Dear colleague,

The thickness at which a compressed TaN film detaches from porous SiCOH at an edge fixes the toughness of the interface, once the stress and elastic strains of the bonded film are known. I derive this relation, invert it for a set of data, and follow their errors into the result.

Take the TaN as a wide, homogeneous, isotropic, linear elastic film at small strain, with thickness $h$, Young's modulus $E$ and Poisson's ratio $\nu$. It lies on an elastic SiCOH layer carried by a rigid wafer. The axes $x$ and $y$ lie in the plane, $z$ is normal to it, tension is positive, and strains are measured from the stress-free film. Far from edges the bonded film has $\sigma_{xx}=\sigma_{yy}=-p$, with $p>0$, and $\sigma_{zz}=0$. Hooke's law gives its in-plane contraction $\alpha$ and normal expansion $\beta$:
\begin{equation}
\alpha=-\varepsilon_{xx}=-\varepsilon_{yy}=\frac{(1-\nu)p}{E},\qquad
\beta=\varepsilon_{zz}=\frac{2\nu p}{E}.
\label{eq:strains}
\end{equation}

Let a debond run inward from a straight free edge, with its front parallel to $y$ and no external load. I assume plane strain, so that $\varepsilon_{yy}$ keeps its bonded value. The detached strip stays flat, without buckling, and slides without friction. The debond is long enough to be steady: the field around its front translates unchanged.

Away from the front, the elastic energy per volume of film is
\begin{equation}
U=\frac{\sigma_{xx}^2+\sigma_{yy}^2-2\nu\sigma_{xx}\sigma_{yy}}{2E}.
\end{equation}
Far ahead this equals $(1-\nu)p^2/E$. Far behind, the free edge and the absence of friction require $\sigma_{xx}=0$. The fixed $\varepsilon_{yy}$ then leaves $\sigma_{yy}=-(1-\nu)p$, so that $U=(1-\nu)^2p^2/(2E)$. In both regions the film exerts no traction on the SiCOH, whose energy is therefore the same in both and drops out. An advance of the front converts film from the first state into the second, releasing per unit area
\begin{equation}
G=h\left[\frac{(1-\nu)p^2}{E}-\frac{(1-\nu)^2p^2}{2E}\right]
=\frac{(1-\nu^2)p^2h}{2E}.
\end{equation}
Let $\Gamma$ be the toughness of the interface for this sliding debond. By Griffith's criterion the front advances when $G\ge\Gamma$. With $p$, $E$, $\nu$ and $\Gamma$ independent of thickness, a long debond stays at rest for
\begin{equation}
h<h_{\max}=\frac{2E\Gamma}{(1-\nu^2)p^2}.
\label{eq:hmax}
\end{equation}

Now suppose your measurements return the following values, which are made for this exercise and rounded as data are. The parameters inferred from them belong to the model film. The stress and strains, with their standard deviations, are
\begin{equation}
\begin{aligned}
p&=(2.00\pm 0.06)\ \mathrm{GPa},\\
\alpha&=(0.48\pm 0.02)\,\%,\\
\beta&=(0.35\pm 0.02)\,\%.
\end{aligned}
\end{equation}
A long edge debond, prepared in each of two films, stays at rest at $h_1=280$ nm and advances at $h_2=320$ nm. I treat these two thicknesses as free of error. The unknowns are $E$, $\nu$ and $\Gamma$.

The two films bracket $h_{\max}$ within a width $w=h_2-h_1$. Assigning it a uniform distribution there gives the mean $(h_1+h_2)/2$ and the variance
\begin{equation}
s_h^2=\frac1w\int_{-w/2}^{w/2}t^2\,dt=\frac{w^2}{12},
\end{equation}
so $h_{\max}=(300\pm 12)$ nm.

Equation~(\ref{eq:strains}) gives $2\alpha+\beta=2p/E$, and Eq.~(\ref{eq:hmax}) becomes $\Gamma=(1+\nu)\alpha p h_{\max}/2$. The inversion is therefore
\begin{equation}
E=\frac{2p}{2\alpha+\beta},\qquad
\nu=\frac{\beta}{2\alpha+\beta},\qquad
\Gamma=p\,h_{\max}\,\frac{\alpha(\alpha+\beta)}{2\alpha+\beta}.
\label{eq:inverse}
\end{equation}

Because $E$ and $\nu$ are computed from the same data as $\Gamma$, I propagate the errors from the data themselves, to first order. Differentiate the logarithms of Eq.~(\ref{eq:inverse}) and use $2\alpha/(2\alpha+\beta)=1-\nu$ and $\alpha/(\alpha+\beta)=(1-\nu)/(1+\nu)$:
\begin{equation}
\begin{aligned}
\frac{\delta E}{E}&=\frac{\delta p}{p}-(1-\nu)\frac{\delta\alpha}{\alpha}-\nu\frac{\delta\beta}{\beta},\\
\frac{\delta\nu}{\nu}&=(1-\nu)\left(\frac{\delta\beta}{\beta}-\frac{\delta\alpha}{\alpha}\right),\\
\frac{\delta\Gamma}{\Gamma}&=\frac{\delta p}{p}+\frac{\delta h_{\max}}{h_{\max}}
+\frac{1+\nu^2}{1+\nu}\,\frac{\delta\alpha}{\alpha}
+\frac{\nu(1-\nu)}{1+\nu}\,\frac{\delta\beta}{\beta}.
\end{aligned}
\label{eq:errors}
\end{equation}
The relative stress error enters $\Gamma$ with weight one, although $G$ contains $p^2$: at fixed measured strains the inferred $E$ is proportional to $p$ and cancels one power.

I take the errors of $p$, $h_{\max}$, $\alpha$ and $\beta$ as independent. On squaring and averaging each line of Eq.~(\ref{eq:errors}), the cross terms vanish and the contributions add in quadrature. The parameters and their standard deviations are
\begin{equation}
\begin{aligned}
E&=(305\pm 14)\ \mathrm{GPa},\\
\nu&=0.267\pm 0.014,\\
\Gamma&=(1.82\pm 0.11)\ \mathrm{J/m^2}.
\end{aligned}
\end{equation}
The relative error of $\Gamma$, 6.1\%, combines 3.0\% from the stress, 3.8\% from the bracket, 3.5\% from $\alpha$ and 0.9\% from $\beta$. The bracket contributes most. One more film at its midpoint would halve $s_h$ and, evaluated at the present central values, lower the total to 5.1\%.

Finally, for a film with the same $E$, $\nu$ and $\Gamma$ at a prescribed compression $p'$, Eq.~(\ref{eq:hmax}) gives
\begin{equation}
h'_{\max}=h_{\max}\left(\frac{p}{p'}\right)^2,\qquad
\frac{\delta h'_{\max}}{h'_{\max}}=\frac{\delta h_{\max}}{h_{\max}}+2\,\frac{\delta p}{p}.
\end{equation}
The strains and their errors cancel from this prediction, while the stress error now has weight two and contributes more than the bracket. At $p'=3$ GPa, under the same premises, a long edge debond in your film stays at rest below a thickness of $(133\pm 10)$ nm.

How thick may the film be at other compressions before a long edge debond advances? The plot shows $h'_{\max}$ against $p'$ for the inferred $E$, $\nu$ and $\Gamma$, flanked by curves one standard deviation, or 7.1%, above and below it. The threshold passes between your two films at 2.00 GPa and falls as $1/p'^2$ to 133 nm at the marked 3 GPa; the debond stays at rest below this curve and advances above it.

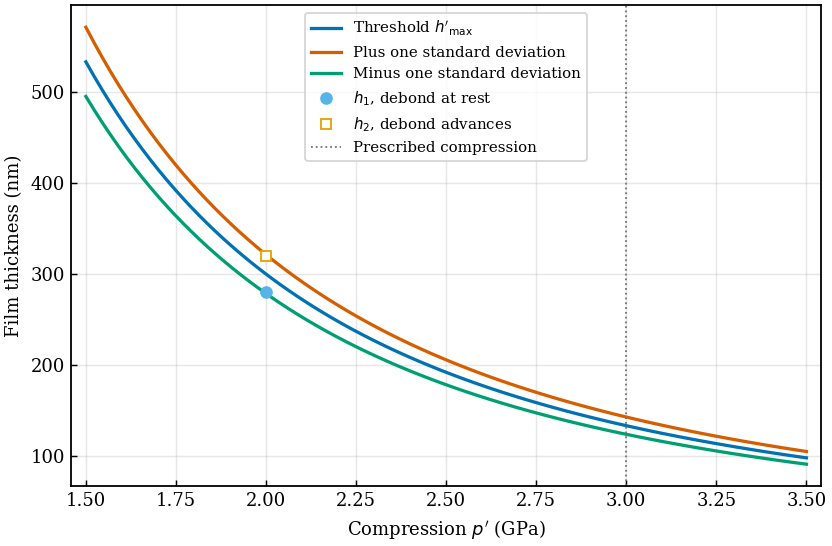

With best regards